# Precursor-mediated sticking: the assumption of an empty precursor state

A molecule that is trapped with constant probability $\alpha$, and then either desorbs (rate constant $k_d$, barrier $E_d$) or reacts ($k_r$, $E_r$), has the sticking probability and apparent activation energy

$$s_0=\frac{\alpha}{1+k_d/k_r},\qquad E_0=-(E_d-E_r)\left(1-\frac{s_0}{\alpha}\right). \tag{1}$$

Thus $E_0$ is negative when $E_d>E_r$. Equation (1) assumes that an unreacted site spends a vanishing fraction of its time holding a trapped molecule. Dropping this assumption adds a term that is proportional to the pressure at low pressure, and for $E_d>E_r$ the activation energy changes sign at high enough pressure.

## Model and conventions

We model trimethylaluminium (TMA) on isolated silanol groups of a flat surface by the scheme

$$\mathrm{SiOH+Al(CH_3)_3\rightleftharpoons SiOH\cdot Al(CH_3)_3\rightarrow SiOAl(CH_3)_2+CH_4}.$$

"Precursor state" means the adduct in the middle. The premises are:

- The sites are identical and independent, and adducts do not move between them.
- A site holds at most one molecule. A molecule that strikes an occupied or reacted site returns to the gas.
- The gas is ideal and consists of monomers of mass $m$, at constant pressure $p$ and at the surface temperature $T$.
- The rate constants are $k_d=\nu_d e^{-E_d/k_BT}$ and $k_r=\nu_r e^{-E_r/k_BT}$, with positive barriers. The barriers, the prefactors, $\alpha$ and the capture area $\sigma$ of a site do not depend on $T$.

By the Hertz–Knudsen formula, molecules strike a site at the rate

$$J=\frac{\sigma p}{\sqrt{2\pi m k_BT}},$$

so a free site traps at the rate $k_a=\alpha J$. Let $f$ be the fraction of sites that are free and $b$ the fraction holding an adduct. The unreacted fraction is $u=f+b$, and

$$\dot f=-k_af+k_db,\qquad \dot b=k_af-(k_d+k_r)\,b,\qquad \dot u=-k_rb. \tag{2}$$

At long times $u$ decays as $e^{-\lambda t}$. We define the sticking probability from this saturation rate as $s=\lambda/J$, the number of reactions per collision with an unreacted site.

For any positive quantity $X$, write $\mathcal E[X]=k_BT^2\,\partial\ln X/\partial T$, taken at fixed pressure. Then $\mathcal E[k_d]=E_d$, $\mathcal E[k_r]=E_r$ and $\mathcal E[k_a]=\mathcal E[J]=-k_BT/2$. The apparent activation energy is $E_\mathrm{app}=\mathcal E[s]$. We use the abbreviations

$$k=k_d+k_r,\qquad q=\frac{k_r}{k},\qquad \varepsilon=\frac{k_a}{k}.$$

Here $q$ is the probability that an adduct reacts. The parameter $\varepsilon$ is the mean lifetime of an adduct divided by the mean time a free site waits to trap a molecule. The assumption under study is $\varepsilon\to0$.

## Where the assumption enters

Two steps lead from (2) to (1).

1. **The adduct population is taken as stationary.** Setting $\dot b=0$ gives $b=\varepsilon f$.
2. **Every unreacted site is counted as free.** Setting $f=u$ gives $\dot u=-k_r\varepsilon u$.

The saturation rate is then $\lambda_0=k_r\varepsilon=k_aq$, so $s_0=\alpha q$. Since

$$\mathcal E[k]=(1-q)E_d+qE_r,$$

we obtain $E_0=E_r-\mathcal E[k]=-(1-q)(E_d-E_r)$, which is (1).

For small $\varepsilon$, the first step discards $\dot b\approx-\lambda_0b$ against $kb$, a relative error of $\varepsilon q$. The second discards $b$ against $f$, a relative error of $\varepsilon$. A consistent first correction has to restore both.

## The first correction

At long times $f$ and $b$ both decay as $e^{-\lambda t}$. Putting $\dot b=-\lambda b$ in (2) gives $b/f=k_a/(k-\lambda)$. The last equation of (2) gives $\lambda=k_rb/(f+b)$, and therefore

$$\lambda\,(k+k_a-\lambda)=k_ak_r. \tag{3}$$

Dividing by $k\lambda_0=k_ak_r$ turns this into $s/s_0=1/(1+\varepsilon-\lambda/k)$. To first order, $\lambda/k$ on the right can be replaced by $\lambda_0/k=\varepsilon q$:

$$\frac{s}{s_0}=1-\varepsilon(1-q)+O(\varepsilon^2). \tag{4}$$

The term $-\varepsilon$ comes from sites blocked by an adduct, and the term $+\varepsilon q$ from the decay of the adduct population. Their sum is negative, so occupancy lowers the sticking probability.

To first order, $\ln s=\ln s_0-\varepsilon(1-q)$. The small term equals $k_ak_d/k^2$, so

$$\mathcal E[\varepsilon(1-q)]=-\tfrac12k_BT+E_d-2\mathcal E[k].$$

Applying $k_BT^2\,\partial/\partial T$ to $\ln s$ then gives $E_\mathrm{app}=E_0+\delta E+O(\varepsilon^2)$, with

$$\boxed{\;\delta E=\varepsilon\,(1-q)\left[E_d+\tfrac12k_BT-2q\,(E_d-E_r)\right]\;} \tag{5}$$

The bracket equals $(1-2q)E_d+2qE_r+k_BT/2$, which is positive for $q\le1/2$. In that range $\delta E$ is positive, so for $E_d>E_r$ its sign is opposite to that of $E_0$.

For small $q$, the correction is set by the whole desorption barrier, whereas $E_0$ is set by the difference of the two barriers. The ratio $\delta E/|E_0|$ is then $\varepsilon$ multiplied by $(E_d+k_BT/2)/|E_d-E_r|$. When the barriers are close, a small error in $s$ becomes a much larger relative error in the activation energy.

## Check against the full solution

Equation (3) is a quadratic. With

$$D=\sqrt{(1+\varepsilon)^2-4\varepsilon q},\qquad g=\tfrac12(1+\varepsilon+D),$$

its roots are the fast rate $\lambda_+=kg$ and the saturation rate $\lambda=k\varepsilon q/g$. Hence $s=s_0/g$. A surface that starts with all sites free has $u(0)=1$ and $\dot u(0)=0$, so

$$u(t)=\frac{\lambda_+e^{-\lambda t}-\lambda\,e^{-\lambda_+t}}{\lambda_+-\lambda}. \tag{6}$$

Differentiating (3) with respect to $T$, and using $k+k_a-2\lambda=kD$ and $k_ak_r/\lambda=kg$, gives

$$D\,\mathcal E[\lambda]=g\left(E_r-\tfrac12k_BT\right)-\mathcal E[k]+\tfrac12\varepsilon k_BT.$$

With $E_\mathrm{app}=\mathcal E[\lambda]+k_BT/2$ and $\varepsilon+D=2g-1$, this becomes

$$E_\mathrm{app}=\frac{E_0+(g-1)\left(E_r+\tfrac12k_BT\right)}{D}. \tag{7}$$

Expanding (7) to first order in $\varepsilon$ returns (5). For $\varepsilon\to\infty$, every unreacted site holds an adduct and $E_\mathrm{app}\to E_r+k_BT/2$, which is positive.

For $E_d>E_r$, the numerator of (7) vanishes at $g^*=1+|E_0|/(E_r+k_BT/2)$. Because $g$ obeys $g^2-(1+\varepsilon)g+\varepsilon q=0$, the sign changes at

$$\varepsilon^*=\frac{g^*(g^*-1)}{g^*-q}. \tag{8}$$

## Size for TMA on isolated silanols

We take $m$ = 72 amu and $p$ = 50 Pa. The parameters in the following table are assumed round values, so all results below belong to the model and are not properties of a measured silica surface.

| Assumed parameter | Value |
|---|---|
| Trapping probability $\alpha$ | 0.5 |
| Capture area $\sigma$ | 0.2 nm² |
| Desorption barrier $E_d$ | 0.70 eV |
| Reaction barrier $E_r$ | 0.50 eV |
| Desorption prefactor $\nu_d$ | 1 × 10¹⁵ s⁻¹ |
| Reaction prefactor $\nu_r$ | 1 × 10¹¹ s⁻¹ |

At 400 K the rates are $k_a$ = 7.76 × 10⁴ s⁻¹, $k_d$ = 1.51 × 10⁶ s⁻¹ and $k_r$ = 5.02 × 10⁴ s⁻¹. They give $q$ = 0.0320, $s_0$ = 0.0160 and $\varepsilon$ = 0.0496. The fast term of (6) has an amplitude of 0.0014 and decays in 610 ns, against $1/\lambda$ = 0.421 ms. The saturation curve therefore stays close to a single exponential, although its rate differs from $\lambda_0$.

By (4), occupancy lowers $s$ by 4.8 %. By (5), it raises the activation energy from $E_0$ = -193.6 meV by $\delta E$ = 33.8 meV, which is 17 % of $|E_0|$. The relative change in the energy is 3.6 times that in $s$. The full expression (7) gives a shift of 32.4 meV.

At the same pressure, the correction depends on temperature as follows.

| $T$ (K) | $\varepsilon$ | $s/s_0=1/g$ | $E_0$ (meV) | $E_0+\delta E$ (meV) | $E_\mathrm{app}$ from (7) (meV) |
|---|---|---|---|---|---|
| 350 | 0.926 | 0.529 | -185.9 | 405.6 | 147.3 |
| 400 | 0.0496 | 0.954 | -193.6 | -159.8 | -161.2 |
| 450 | 0.00497 | 0.995 | -196.6 | -193.1 | -193.1 |
| 500 | 7.81 × 10⁻⁴ | 0.999 | -197.9 | -197.4 | -197.4 |

At 500 K the correction is less than one percent of $|E_0|$. At 350 K, $\varepsilon$ is of order one: equation (1) has the wrong sign, and the first-order formula overshoots (7). The activation energy passes through zero at 364 K, where $s$ has a maximum as a function of temperature. At 400 K, equation (8) places the sign change at $\varepsilon^*$ = 0.383, which corresponds to a pressure of 386 Pa.

Since $\delta E$ is proportional to $p$, it stays below 5 % of $|E_0|$ for pressures under 14 Pa at 400 K, and under 140 Pa at 450 K. In the first-order range, a plot of $E_\mathrm{app}$ against $p$ at fixed temperature is a straight line whose intercept at zero pressure is the $E_0$ of equation (1).

How far in pressure does this straight line hold? The plot shows $E_\mathrm{app}$ from (7) against $p$ at 400 K, with the assumed parameters of the table, together with $E_0+\delta E$ and the constant $E_0$. The line follows the full result while $\varepsilon$ is small, but the full curve bends below it and crosses zero at 386 Pa, whereas the line does so already at 286 Pa.

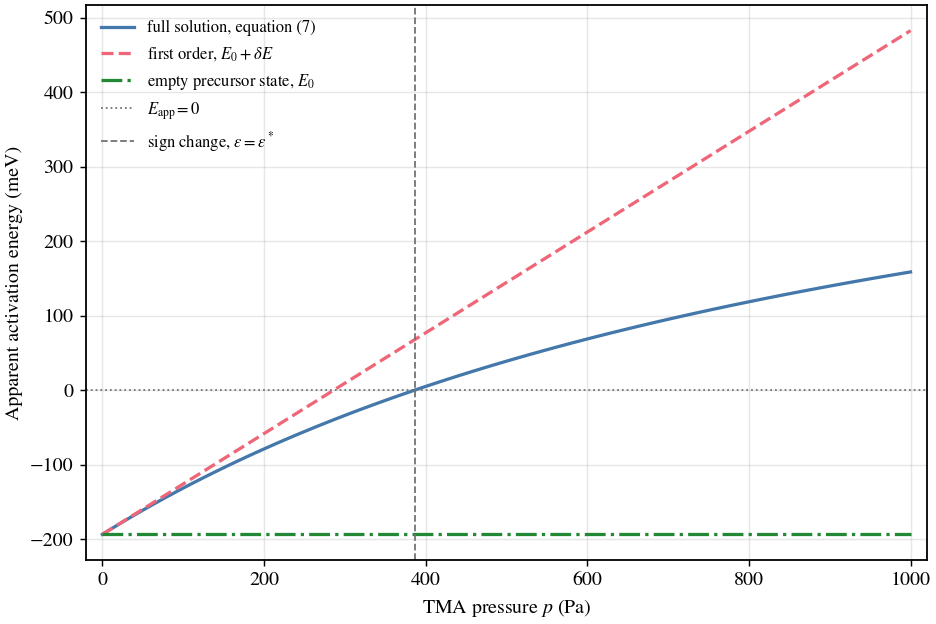

